# Reading an alloy's level splitting from two curves

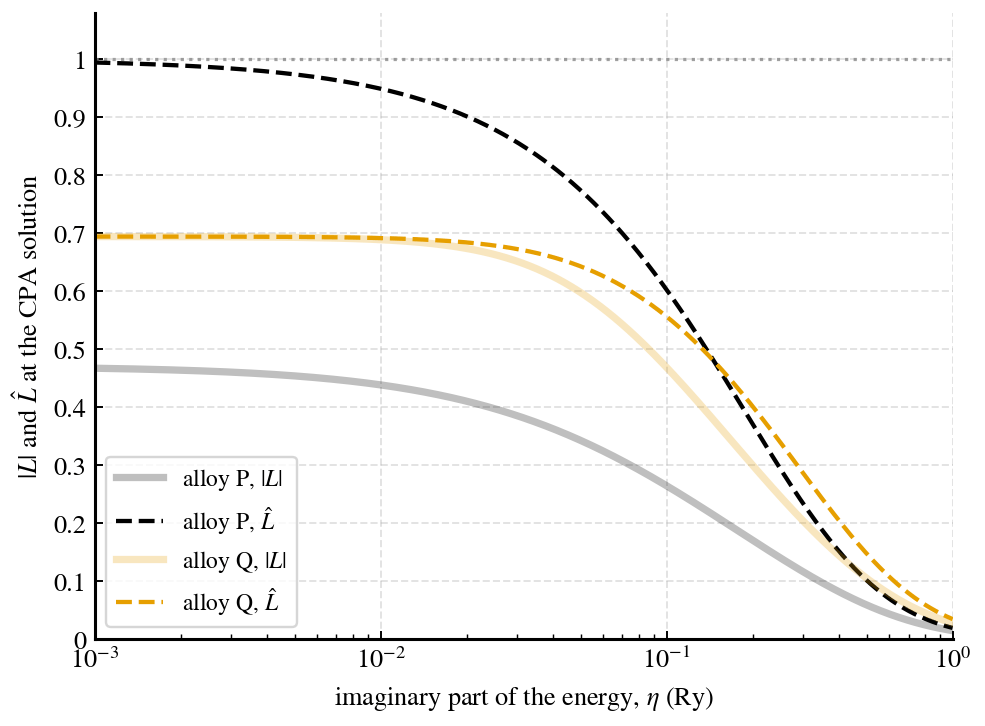

Alloys P and Q are models, each a random half-and-half mixture of two kinds of atom with one orbital per site. Their energy levels lie at $+\delta$ and $-\delta$, and $\delta$ is missing from the labels. The curves give it away.

Both alloys are treated by replacing the disorder with an average medium, improved step by step until it is self-consistent. Close to the answer, each step multiplies the remaining error by $L$; the pale solid curves show its size. The dashed curves show $\hat L$, the same sum with every contribution counted by size alone, so that nothing can cancel. Towards the left, the artificial blurring $\eta$ of the energy fades.

The energy is fixed midway between the two levels. Are there electron states there? Follow each dashed curve to the left edge. If there are states, $\hat L$ approaches the dotted line at 1, because electrons are conserved once the blurring is gone. If there is a gap, the contributions fall into step, nothing cancels, and the dashed curve joins its solid partner.

Each case has its own rule for the height of the solid curve at vanishing $\eta$. In these models the pure crystal's density of states is a half-ellipse reaching 1 Ry either side of its centre, which gives

$$|L|=\frac{2\delta^2}{1-2\delta^2}\ \text{(states)},\qquad |L|=\frac{1}{4\delta^2}\ \text{(gap)},$$

with $\delta$ in Ry.

Take P. Its solid curve ends near 0.47. The first rule turns this into $\delta=\sqrt{0.47/2.94}\approx0.40$ Ry, the second into $1/(2\sqrt{0.47})\approx0.73$ Ry. The solid plateau alone allows both; the black dashed curve selects 0.40 Ry.

Now let Q's dashed curve choose the rule, and insert the height of its plateau. You should find $\delta\approx0.60$ Ry.

The two rules meet at $\delta=0.5$ Ry, where the band splits and $|L|$ reaches 1. At this energy, then, the iteration is slowest at the split itself, and atoms that differ still more make it faster again.